## Unpartnered solutions in unrestricted kinetic balance

### Premises and conventions

An electron of mass $m$ and charge $-e$ moves in a static field without vector potential. Its potential energy $V(\mathbf r)$ is a real, spin-independent function that acts by multiplication and vanishes at infinity. With the rest energy $mc^2$ subtracted, the Dirac equation for the large and small two-component spinors $\psi_L$ and $\psi_S$ is

$$
\hat h\begin{pmatrix}\psi_L\\ \psi_S\end{pmatrix}
=\begin{pmatrix}V & c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p & V-2mc^2\end{pmatrix}
\begin{pmatrix}\psi_L\\ \psi_S\end{pmatrix}
=E\begin{pmatrix}\psi_L\\ \psi_S\end{pmatrix}. \tag{1}
$$

Here $\mathbf p=-i\hbar\nabla$, and the Pauli matrices obey $\sigma_\alpha\sigma_\beta=\delta_{\alpha\beta}+i\sum_\gamma\epsilon_{\alpha\beta\gamma}\sigma_\gamma$, with $\alpha,\beta,\gamma$ running over $x,y,z$. Since the components of $\mathbf p$ commute, $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$. For $V=0$, plane waves of momentum $p$ have $E=-mc^2\pm\sqrt{m^2c^4+c^2p^2}$, so the free spectrum consists of the branches $E\ge0$ and $E\le-2mc^2$. We call the open interval between them the *gap*.

The two components are expanded in separate finite sets of two-component spinors,

$$
\psi_L=\sum_{\mu=1}^{N_L}a_\mu\phi_\mu,\qquad \psi_S=\sum_{\nu=1}^{N_S}b_\nu\chi_\nu ,
$$

which span the large space $\mathcal L$ and the small space $\mathcal S$. The numbers $N_L$ and $N_S$ count spinors, with spin included. All basis functions are smooth, they and their derivatives are square-integrable, and their matrix elements of $V$ are finite. Each set is taken to be orthonormal. This costs no generality, because orthonormalising a linearly independent set leaves its span unchanged, and the approximation is defined by the spans.

We require the residual of Eq. (1) to be orthogonal to every basis vector $(\phi_\mu,0)$ and $(0,\chi_\nu)$. The result is a Hermitian eigenvalue problem of order $N_L+N_S$,

$$
H\begin{pmatrix}\mathbf a\\ \mathbf b\end{pmatrix}
=\begin{pmatrix}V_L & c\,\Pi\\ c\,\Pi^\dagger & V_S-2mc^2\end{pmatrix}
\begin{pmatrix}\mathbf a\\ \mathbf b\end{pmatrix}
=E\begin{pmatrix}\mathbf a\\ \mathbf b\end{pmatrix}, \tag{2}
$$

with

$$
(V_L)_{\mu\mu'}=\langle\phi_\mu|V|\phi_{\mu'}\rangle,\quad
(V_S)_{\nu\nu'}=\langle\chi_\nu|V|\chi_{\nu'}\rangle,\quad
\Pi_{\mu\nu}=\langle\phi_\mu|\boldsymbol\sigma\cdot\mathbf p|\chi_\nu\rangle .
$$

The lower left block is the adjoint of the upper right one because $\boldsymbol\sigma\cdot\mathbf p$ is Hermitian on these functions. The *coupling block* $\Pi$ has $N_L$ rows and $N_S$ columns. A number added to a matrix is understood to multiply the unit matrix.

### Restricted and unrestricted balance

The lower row of Eq. (1) reads $(2mc^2+E-V)\psi_S=c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_L$. At fixed $E-V$, its leading term in $1/c$ is $\psi_S=\boldsymbol\sigma\cdot\mathbf p\,\psi_L/2mc$. We therefore call $\boldsymbol\sigma\cdot\mathbf p\,\phi$ the *partner* of a large spinor $\phi$, and denote by $\mathcal R$ the space of the partners of all spinors in $\mathcal L$. The squared norm of a partner is

$$
\|\boldsymbol\sigma\cdot\mathbf p\,\phi\|^2=\langle\phi|p^2|\phi\rangle=\hbar^2\int|\nabla\phi|^2\,d^3r . \tag{3}
$$

This is positive for $\phi\ne0$, since a function with zero gradient is constant, and a square-integrable constant is zero. No nonzero large spinor has a vanishing partner, and so $\dim\mathcal R=N_L$.

*Restricted kinetic balance* is the choice $\mathcal S=\mathcal R$, for which $N_S=N_L$.

*Unrestricted kinetic balance* starts from scalar functions. The large space is spanned by spatial functions $g_i$, each multiplied by spin up and by spin down. The small space is spanned by the separate derivatives $\partial_\alpha g_i$, each again multiplied by both spin functions, with linear dependences removed. For a constant spinor $s$,

$$
\boldsymbol\sigma\cdot\mathbf p\,(g_i s)=-i\hbar\sum_\alpha(\partial_\alpha g_i)\,\sigma_\alpha s ,
$$

and every term on the right lies in $\mathcal S$. Hence $\mathcal R\subseteq\mathcal S$ and $N_S\ge N_L$. Restricted balance keeps the particular sum on the right, whereas unrestricted balance admits its terms independently.

### Null vectors of the coupling block

The rank of a matrix cannot exceed its number of rows. By the rank–nullity theorem, the number $N_0$ of independent solutions of $\Pi\mathbf b=0$ therefore satisfies

$$
N_0=N_S-\operatorname{rank}\Pi\;\ge\;N_S-N_L . \tag{4}
$$

This bound holds for any basis with $N_S>N_L$, whether balanced or not.

To interpret a null vector, form the small spinor $\chi=\sum_\nu b_\nu\chi_\nu$. Hermiticity gives

$$
(\Pi\mathbf b)_\mu=\langle\phi_\mu|\boldsymbol\sigma\cdot\mathbf p|\chi\rangle=\langle\boldsymbol\sigma\cdot\mathbf p\,\phi_\mu|\chi\rangle .
$$

Thus $\Pi\mathbf b=0$ is equivalent to $\chi$ being orthogonal to the partner of every large function. We call such a spinor *unpartnered*. In unrestricted balance, where $\mathcal R\subseteq\mathcal S$, the unpartnered spinors form the orthogonal complement of $\mathcal R$ within $\mathcal S$. Its dimension is $N_S-N_L$, so Eq. (4) becomes an equality.

### The free-particle spectrum

Let $H_0$ be the matrix of Eq. (2) for $V=0$. For any null vector $\mathbf b$,

$$
H_0\begin{pmatrix}0\\ \mathbf b\end{pmatrix}
=\begin{pmatrix}c\,\Pi\mathbf b\\ -2mc^2\,\mathbf b\end{pmatrix}
=-2mc^2\begin{pmatrix}0\\ \mathbf b\end{pmatrix}. \tag{5}
$$

There are consequently at least $N_S-N_L$ eigenvalues exactly at $-2mc^2$, with eigenvectors that have no large component. Their position is independent of the shape and extent of the basis functions.

From here on we assume unrestricted balance, and we find the remaining eigenvalues. The projector $P_S=\sum_\nu|\chi_\nu\rangle\langle\chi_\nu|$ leaves every partner unchanged, so

$$
(\Pi\Pi^\dagger)_{\mu\mu'}=\langle\phi_\mu|\boldsymbol\sigma\cdot\mathbf p\,P_S\,\boldsymbol\sigma\cdot\mathbf p|\phi_{\mu'}\rangle=\langle\phi_\mu|p^2|\phi_{\mu'}\rangle .
$$

By Eq. (3) this matrix is positive definite. It has orthonormal eigenvectors $\mathbf u_k$ with eigenvalues $p_k^2$, where $p_k>0$ and $k=1,\dots,N_L$. The quantities $T_k=p_k^2/2m$ are the eigenvalues of the nonrelativistic kinetic energy in the large space. Define $\mathbf v_k=\Pi^\dagger\mathbf u_k/p_k$. Then

$$
\Pi\mathbf v_k=p_k\mathbf u_k,\qquad
\mathbf v_k^\dagger\mathbf v_{k'}=\frac{\mathbf u_k^\dagger\Pi\Pi^\dagger\mathbf u_{k'}}{p_kp_{k'}}=\delta_{kk'},
$$

and $\mathbf v_k^\dagger\mathbf b=\mathbf u_k^\dagger\Pi\mathbf b/p_k=0$ for each null vector $\mathbf b$. The $N_L$ vectors $\mathbf v_k$, together with $N_0$ orthonormal null vectors, are thus an orthonormal basis for the small coefficients.

The plane spanned by $(\mathbf u_k,0)$ and $(0,\mathbf v_k)$ is invariant under $H_0$, which acts in it as

$$
\begin{pmatrix}0 & cp_k\\ cp_k & -2mc^2\end{pmatrix}. \tag{6}
$$

The secular equation $E(E+2mc^2)=c^2p_k^2$ has the roots

$$
E_{k\pm}=-mc^2\pm\sqrt{m^2c^4+c^2p_k^2}. \tag{7}
$$

These $2N_L$ roots and the $N_S-N_L$ roots of Eq. (5) exhaust the spectrum. Because $p_k>0$, there are $N_L$ eigenvalues above zero and $N_L$ below $-2mc^2$. The unpartnered solutions lie between the two groups, on the lower edge of the gap.

An unpartnered solution is not an eigenfunction of the free differential operator $\hat h_0$. Indeed,

$$
(\hat h_0+2mc^2)\begin{pmatrix}0\\ \chi\end{pmatrix}=\begin{pmatrix}c\,\boldsymbol\sigma\cdot\mathbf p\,\chi\\ 0\end{pmatrix},
$$

and by Eq. (3) this residual has the positive squared norm $c^2\langle\chi|p^2|\chi\rangle$. The matrix equation is satisfied because the residual is orthogonal to $\mathcal L$. It assigns to $\chi$ the energy of a negative-energy particle at rest, however large the kinetic energy of $\chi$ may be.

### The shift in a potential

Write $H(\lambda)=H_0+\lambda W$, where $W$ is block diagonal with blocks $V_L$ and $V_S$, and $\lambda=1$ gives Eq. (2). By Rellich's theorem for Hermitian matrices that depend analytically on one real parameter, the eigenvalues and eigenvectors can be chosen as power series about $\lambda=0$. For a branch that starts at $-2mc^2$, put

$$
E=-2mc^2+\lambda\varepsilon_1+\lambda^2\varepsilon_2+\cdots,\qquad
\mathbf x=\mathbf x_0+\lambda\mathbf x_1+\lambda^2\mathbf x_2+\cdots .
$$

Let the columns of the $N_S\times N_0$ matrix $B$ be orthonormal null vectors of $\Pi$. Then $\mathbf x_0=(0,B\boldsymbol\xi)$ for some unit vector $\boldsymbol\xi$. The terms of first and second order in the eigenvalue equation are

$$
(H_0+2mc^2)\,\mathbf x_1=(\varepsilon_1-W)\,\mathbf x_0, \tag{8}
$$

$$
(H_0+2mc^2)\,\mathbf x_2=(\varepsilon_1-W)\,\mathbf x_1+\varepsilon_2\mathbf x_0 . \tag{9}
$$

Multiply Eq. (8) from the left by $(0,B^\dagger)$. The left side vanishes by the adjoint of Eq. (5), which leaves

$$
B^\dagger V_SB\,\boldsymbol\xi=\varepsilon_1\boldsymbol\xi,\qquad
\varepsilon_1=\langle\chi|V|\chi\rangle . \tag{10}
$$

Here $\chi$ is the normalised spinor with coefficients $B\boldsymbol\xi$. The first-order shift is the expectation value of $V$, taken in those combinations of unpartnered spinors that diagonalise $V$ within the null space. A positive expectation value moves the level into the gap, and a negative one moves it below $-2mc^2$.

For the next order, define the couplings to the partnered small functions, $w_k=\mathbf v_k^\dagger V_SB\boldsymbol\xi$. By Eq. (10) the right side of Eq. (8) has no component in the null space, so it equals $-\sum_kw_k(0,\mathbf v_k)$. Let $A_k$ and $C_k$ be the components of $\mathbf x_1$ along $(\mathbf u_k,0)$ and $(0,\mathbf v_k)$. With the block (6), Eq. (8) becomes

$$
2mc^2A_k+cp_kC_k=0,\qquad cp_kA_k=-w_k ,
$$

whence $A_k=-w_k/cp_k$ and $C_k=2mw_k/p_k^2=w_k/T_k$. Multiplying Eq. (9) by $\mathbf x_0^\dagger$ gives $\varepsilon_2=\mathbf x_0^\dagger(W-\varepsilon_1)\mathbf x_1=\sum_kw_k^*C_k$. Therefore

$$
E=-2mc^2+\lambda\langle\chi|V|\chi\rangle+\lambda^2\sum_{k=1}^{N_L}\frac{|w_k|^2}{T_k}+O(\lambda^3). \tag{11}
$$

The second-order term is non-negative. Its denominators are kinetic energies and contain no $c$, so a large rest energy does not suppress it. If all $w_k$ vanish, then $V_SB\boldsymbol\xi=\varepsilon_1B\boldsymbol\xi$, and $\mathbf x_0$ is an eigenvector of $H(\lambda)$ for every $\lambda$. In that case the first-order expression is the eigenvalue itself.

### One s shell

Take as the large scalar basis a single normalised Gaussian of exponent $\zeta$, and define three p functions from it:

$$
g=\left(\frac{2\zeta}{\pi}\right)^{3/4}e^{-\zeta r^2},\qquad f_\alpha=2\sqrt\zeta\,x_\alpha\,g .
$$

Since $\langle g|x_\alpha x_\beta|g\rangle=\delta_{\alpha\beta}/4\zeta$, the $f_\alpha$ are orthonormal. The derivatives of $g$ are $\partial_\alpha g=-2\zeta x_\alpha g=-\sqrt\zeta\,f_\alpha$. Unrestricted balance thus generates a full p shell, with $N_L=2$, $N_S=6$ and $N_0=4$.

From $p_\alpha g=i\hbar\sqrt\zeta\,f_\alpha$ we obtain $\langle g|p_\alpha|f_\beta\rangle=-i\hbar\sqrt\zeta\,\delta_{\alpha\beta}$. Order the small spinors as $f_x,f_y,f_z$, each with its two spin functions. The coupling block is then a row of three Pauli matrices,

$$
\Pi=-i\hbar\sqrt\zeta\;\begin{pmatrix}\sigma_x&\sigma_y&\sigma_z\end{pmatrix},\qquad
\Pi\Pi^\dagger=3\hbar^2\zeta . \tag{12}
$$

Both large spinors have $p_k^2=3\hbar^2\zeta$.

The null vectors of $\Pi$ are those of $\Pi^\dagger\Pi$, because $\mathbf b^\dagger\Pi^\dagger\Pi\mathbf b=\|\Pi\mathbf b\|^2$. The $2\times2$ blocks of this $6\times6$ matrix are

$$
(\Pi^\dagger\Pi)_{\alpha\beta}=\hbar^2\zeta\,\sigma_\alpha\sigma_\beta
=\hbar^2\zeta\Big(\delta_{\alpha\beta}+i\sum_\gamma\epsilon_{\alpha\beta\gamma}\sigma_\gamma\Big).
$$

Applying the orbital angular momentum $\mathbf L=\mathbf r\times\mathbf p$ to the p functions gives $\langle f_\alpha|L_\gamma|f_\beta\rangle=-i\hbar\,\epsilon_{\alpha\beta\gamma}$. Comparison shows that, within the p shell,

$$
\Pi^\dagger\Pi=\hbar^2\zeta\left(1-\frac{\boldsymbol\sigma\cdot\mathbf L}{\hbar}\right). \tag{13}
$$

With $\mathbf J=\mathbf L+\hbar\boldsymbol\sigma/2$, squaring shows that $\boldsymbol\sigma\cdot\mathbf L/\hbar$ has the eigenvalues $j(j+1)-l(l+1)-3/4$. For $l=1$ these are $-2$ for the two states with $j=1/2$ and $+1$ for the four states with $j=3/2$. Equation (13) therefore equals $3\hbar^2\zeta$ on the $p_{1/2}$ spinors and zero on the $p_{3/2}$ spinors. **Of the six small spinors generated by an s shell, the two $p_{1/2}$ spinors are the partners and the four $p_{3/2}$ spinors are unpartnered.**

Rotational symmetry gives the same assignment. The operator $\boldsymbol\sigma\cdot\mathbf p$ is a rotational scalar and commutes with $\mathbf J$. The partner of an $s_{1/2}$ spinor thus has $j=1/2$ and is orthogonal to every spinor with $j=3/2$.

### The s shell in a central potential

Let $V$ depend on $r$ alone. Angular integration gives $\langle f_\alpha|V|f_\beta\rangle=V_p\,\delta_{\alpha\beta}$, and we write $\langle g|V|g\rangle=V_s$. With $a=2\zeta$, and with $x_\alpha^2$ replaced by its angular average $r^2/3$,

$$
V_s=4\pi\left(\frac a\pi\right)^{3/2}\int_0^\infty r^2e^{-ar^2}V\,dr,\qquad
V_p=4\pi\left(\frac a\pi\right)^{3/2}\frac{2a}{3}\int_0^\infty r^4e^{-ar^2}V\,dr . \tag{14}
$$

The block $V_S$ is $V_p$ times the unit matrix, so every $w_k$ vanishes. The four unpartnered solutions have the energy

$$
E_u=-2mc^2+V_p , \tag{15}
$$

with no correction of higher order.

Each of the two partnered planes carries the block (6), with $V_s$ and $V_p$ added to its diagonal elements. Let $D=2mc^2+V_s-V_p$ be the difference of these elements, and assume $D>0$. Substituting $E=V_s+\delta$ in the secular equation gives $\delta(D+\delta)=3\hbar^2c^2\zeta$. Taking the positive root, and finding the other eigenvalue from the trace, we have

$$
E_+=V_s+\delta,\qquad E_-=-2mc^2+V_p-\delta,\qquad
\delta=\frac{3\hbar^2c^2\zeta}{D/2+\sqrt{D^2/4+3\hbar^2c^2\zeta}} . \tag{16}
$$

Each of these levels is twofold. The unpartnered level lies above $E_-$ by $\delta$, which tends to $3\hbar^2\zeta/2m$ as $c\to\infty$. Restricted balance omits the four $p_{3/2}$ spinors. Since they are uncoupled, it removes $E_u$ and leaves $E_\pm$ unchanged.

We can find the kinetic term missing from Eq. (15) by adding to $\mathcal L$ the four spinors $\boldsymbol\sigma\cdot\mathbf p\,\chi$, with $\chi$ running over the $p_{3/2}$ spinors, while keeping $\mathcal S$ fixed. The new spinors have $j=3/2$ and do not mix with the $j=1/2$ functions. From $-\nabla^2f_\alpha=2\zeta(5-2\zeta r^2)f_\alpha$ and $\langle f_\alpha|r^2|f_\alpha\rangle=5/4\zeta$, their squared norm is $5\hbar^2\zeta$. After normalisation, each forms with its $\chi$ a $2\times2$ block with off-diagonal element $\hbar c\sqrt{5\zeta}$. The steps that led to Eq. (16) then give a lower root $E'$ with

$$
\lim_{c\to\infty}\,(E'+2mc^2)=V_p-\frac{5\hbar^2\zeta}{2m}. \tag{17}
$$

In this limit the unpartnered level lies above $E'$ by the whole kinetic energy of the p function.

### A repulsive tail, and the ordering of the solutions

Put $K=e^2/4\pi\varepsilon_0$. Suppose that $rV(r)$ is bounded and tends to $Kq$ at large $r$, as it does for a source of net charge $-qe$. The substitution $y=\sqrt a\,r$ in Eq. (14) gives

$$
V_p=\frac83\sqrt{\frac a\pi}\int_0^\infty y^3e^{-y^2}\,\big[rV(r)\big]_{r=y/\sqrt a}\;dy .
$$

As $\zeta\to0$ the bracket tends to $Kq$ for each $y>0$. By dominated convergence, and with $\int_0^\infty y^3e^{-y^2}dy=1/2$,

$$
\lim_{\zeta\to0}\frac{V_p}{\sqrt\zeta}=\frac43\sqrt{\frac2\pi}\,Kq . \tag{18}
$$

For an anion $q>0$, so a sufficiently diffuse s shell puts its four unpartnered solutions into the gap. The partnered level $E_-$ also enters the gap as $\zeta\to0$, because $\delta<3\hbar^2c^2\zeta/D$ falls linearly in $\zeta$ while $V_p$ falls as $\sqrt\zeta$. The condition $E>-2mc^2$ therefore fails to single out the electronic solutions, by which we mean those that continue the branch $E_{k+}$ of Eq. (7).

Counting does single them out. For a general basis, let $v_L$ be the lowest eigenvalue of $V_L$ and $v_S$ the highest eigenvalue of $V_S$, and assume

$$
v_L>v_S-2mc^2 . \tag{19}
$$

On the $N_L$-dimensional space of unit vectors $(\mathbf a,0)$, the expectation value of $H$ is at least $v_L$. On the $N_S$-dimensional space of unit vectors $(0,\mathbf b)$, it is at most $v_S-2mc^2$. By the Courant–Fischer theorem, $H$ has $N_L$ eigenvalues at or above $v_L$ and $N_S$ eigenvalues at or below $v_S-2mc^2$. Inequality (19) remains true when $V$ is multiplied by any $\lambda$ between 0 and 1, so the two groups never meet as the potential is switched on. The electronic solutions are thus the highest $N_L$, and all unpartnered solutions are among the lowest $N_S$. For one s shell, condition (19) is $D>0$.

### Numerical illustration: a model Au⁻ anion

We model Au⁻ by a point nucleus with $Z$ = 79 and two fixed spherical clouds. Cloud $i$ contains $n_i$ electrons with number density $n_i(\eta_i/\pi)^{3/2}e^{-\eta_ir^2}$. The assumed parameters are $n_1$ = 78 and $\eta_1$ = 2 $a_0^{-2}$ for the inner cloud, and $n_2$ = 2 and $\eta_2$ = 0.1 $a_0^{-2}$ for the outer one, where $a_0$ is the Bohr radius. The energies below belong to this model.

We take $V$ to be the electrostatic energy of a test electron in the field of the nucleus and all 80 electrons, without exchange. Gauss's law gives

$$
V(r)=\frac Kr\Big[-Z+\sum_in_i\operatorname{erf}\big(\sqrt{\eta_i}\,r\big)\Big]. \tag{20}
$$

The product $rV$ is bounded, and the tail is repulsive with $q=n_1+n_2-Z=1$.

To evaluate Eq. (14), integrate by parts:

$$
\int_0^\infty re^{-ar^2}\operatorname{erf}(\sqrt\eta\,r)\,dr
=\frac1a\sqrt{\frac\eta\pi}\int_0^\infty e^{-(a+\eta)r^2}dr=\frac{t}{2a},\qquad t=\sqrt{\frac{\eta}{a+\eta}} .
$$

Applying $-\partial/\partial a$, with $\partial t/\partial a=-t(1-t^2)/2a$, shows that the same integral with $r^3$ in place of $r$ equals $t(3-t^2)/4a^2$. The nuclear term is the case $\eta\to\infty$, or $t=1$. With $t_i=\sqrt{\eta_i/(2\zeta+\eta_i)}$ we obtain

$$
V_s=2\sqrt{\frac{2\zeta}{\pi}}\,K\Big[-Z+\sum_in_it_i\Big],\qquad
V_p=\frac43\sqrt{\frac{2\zeta}{\pi}}\,K\Big[-Z+\sum_in_i\frac{t_i(3-t_i^2)}{2}\Big]. \tag{21}
$$

Each $t_i$ falls from 1 to 0 as $\zeta$ increases, and $t(3-t^2)/2$ increases with $t$ on that interval. The bracket in $V_p$ therefore falls monotonically from $q=1$ to $-Z$ and has a single zero, which lies at $\zeta_*$ = 0.134 $a_0^{-2}$. The unpartnered level is in the gap for $\zeta<\zeta_*$ and below it for $\zeta>\zeta_*$. For a neutral or positive ion of the same form, the bracket would start from $q\le0$ and be negative for every exponent.

The table gives Eqs. (15), (16) and (21) for three separate bases, each consisting of one s shell and its p shell. The two lower levels are measured from $-2mc^2$, where $2mc^2$ = 1.022 MeV. In each case $D>0$.

| $\zeta a_0^2$ | $E_+$ in eV (twofold) | $E_u+2mc^2$ in eV (fourfold) | $E_-+2mc^2$ in eV (twofold) | Eigenvalues above $-2mc^2$ |
|---|---|---|---|---|
| 0.01 | 2.31 | 2.82 | 2.41 | 8 |
| 0.1 | −43.6 | 2.66 | −1.43 | 6 |
| 1 | −976 | −272 | −313 | 2 |

For the tightest shell $V_p$ is negative, and all six non-electronic solutions lie below the gap. For the most diffuse shell $V_p$ exceeds $\delta$, and all six lie inside it.

The middle row isolates the effect of the missing partners. The potential raises both small-component levels by $V_p$ = 2.66 eV. The $p_{1/2}$ pair is pushed down by $\delta$ = 4.08 eV through its coupling to the s shell and ends below the gap, while the $p_{3/2}$ quartet has no such coupling and stays inside. Supplying its missing large functions would, by Eq. (17), subtract 6.80 eV in the limit $c\to\infty$ and place it 4.15 eV below the edge. In the basis as it stands, the lowest eigenvalue above $-2mc^2$ belongs to four pure small-component $p_{3/2}$ spinors, which lie 1.022 MeV below the electronic level $E_+$.

The exponent $\zeta$ is varied continuously in the figure, which shows $E_u$, $E_-$ and the limit (17) for $E'$, all measured from $-2mc^2$, in the fixed potential of the model anion. All three levels lie in the gap for a diffuse shell, but as the shell tightens the kinetic terms pull $E'$ and then $E_-$ below the edge, the latter at $\zeta$ = 0.085 $a_0^{-2}$. The unpartnered level has no such term and stays inside until $V_p$ itself changes sign at $\zeta_*$ = 0.134 $a_0^{-2}$.

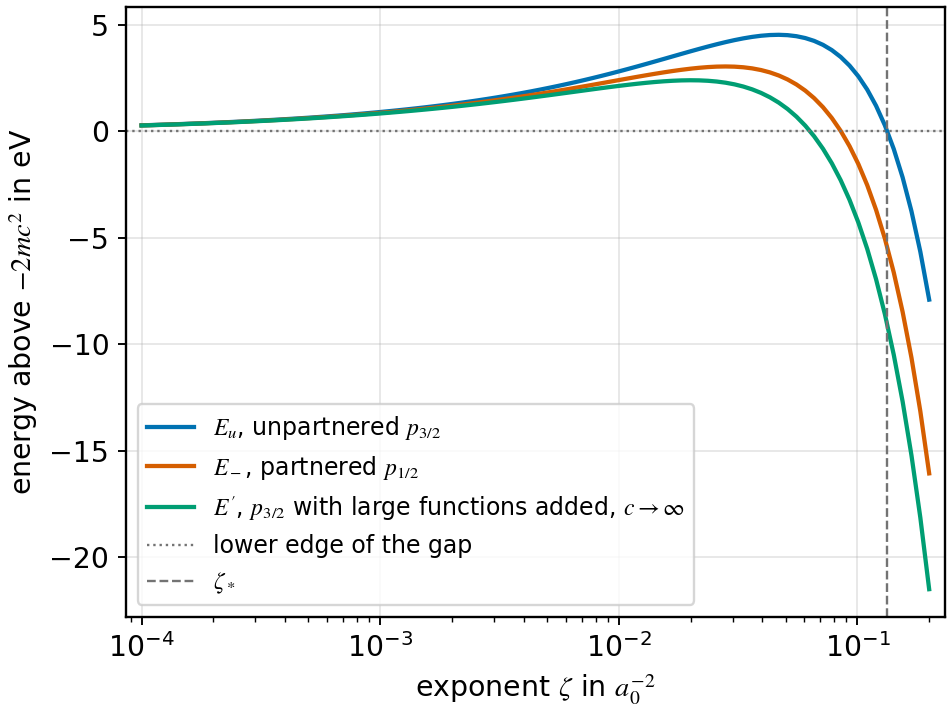

